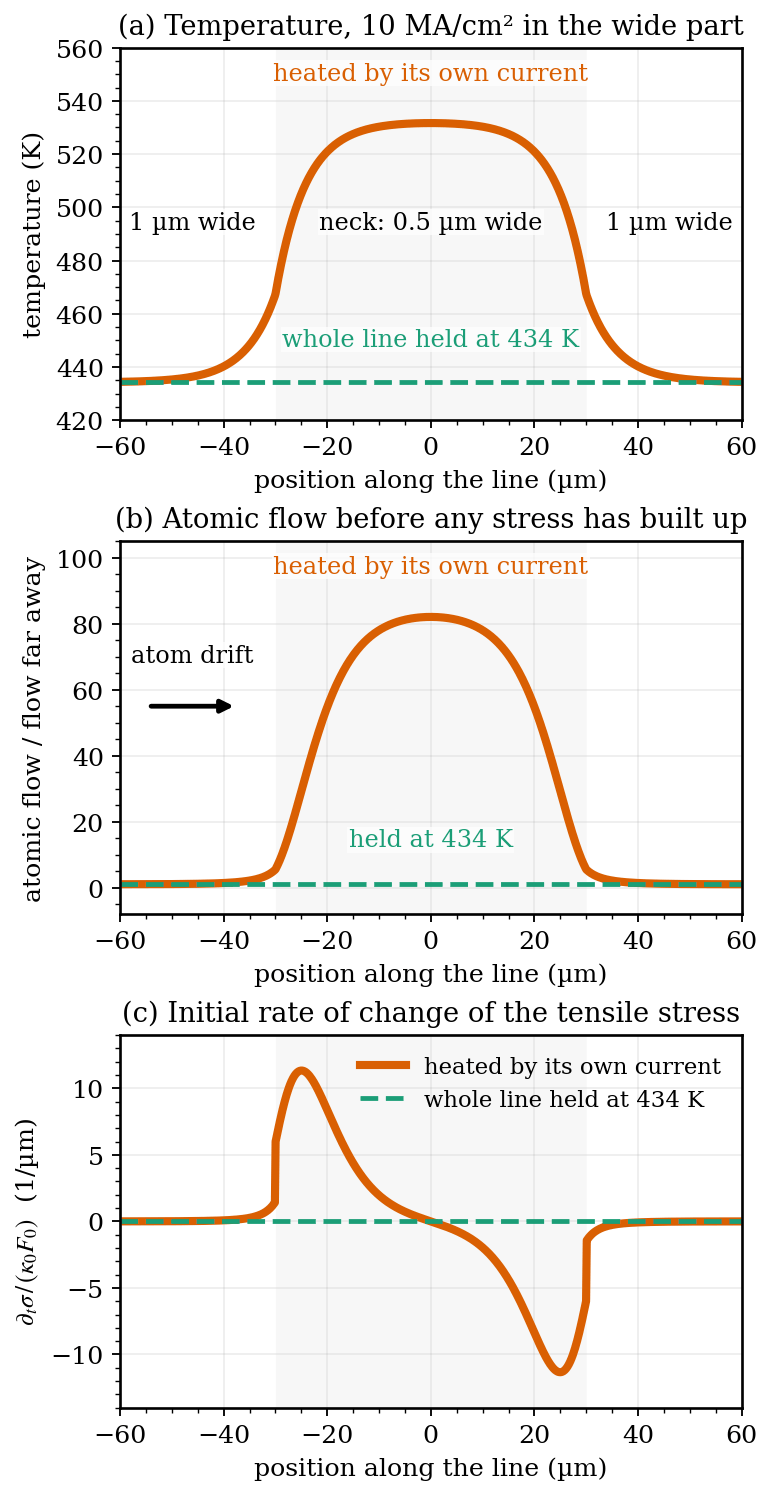

**Examiner:** This is a one-dimensional model of a metal line, initially unstressed, with nothing blocking its atoms. Electrons push the atoms to the right. In the neck the current density doubles, yet the dashed line in (c) stays at zero. Why?

**Student:** Each atom is pushed twice as hard, but the section is half as wide. At one temperature, the total atomic flow is the same everywhere. Every stretch receives as many atoms as it loses, so no tension builds.

**Examiner:** That assumes that diffusivity depends on temperature alone, as it does here. Now let the current heat the line. Where does tension grow fastest?

**Student:** At the centre. It's hottest there, and the flow is greatest.

**Examiner:** Read the orange curve in (c) at the centre.

**Student:** Zero! In (b) the flow is level there: many atoms leave, but equally many arrive. Tension needs a flow that increases along the drift, so it grows in the left half. In the right half the flow decreases, atoms pile up, and compression builds.

**Examiner:** Estimate the growth rate from (b), between −30 and −20 µm.

**Student:** The flow rises from about 5 to 55, so 5 per µm. The loss falls on a line of half the width, which doubles its effect: 10 per µm in the units of (c). That's an average, and the crest in the same interval stands a little above it.

**Examiner:** At −30 µm the flow in (b) is continuous. Why does (c) jump?

**Student:** Half the width gives a factor of two. Then there's the kink in (a): the same heat crosses the edge through half the metal section, so the temperature slope doubles, and the slope of the flow with it. Together that makes four.

**Examiner:** Check it against the two ends of the jump.

**Student:** It fits. So the narrowing alone creates no tension, but once heating does, the narrowing amplifies it.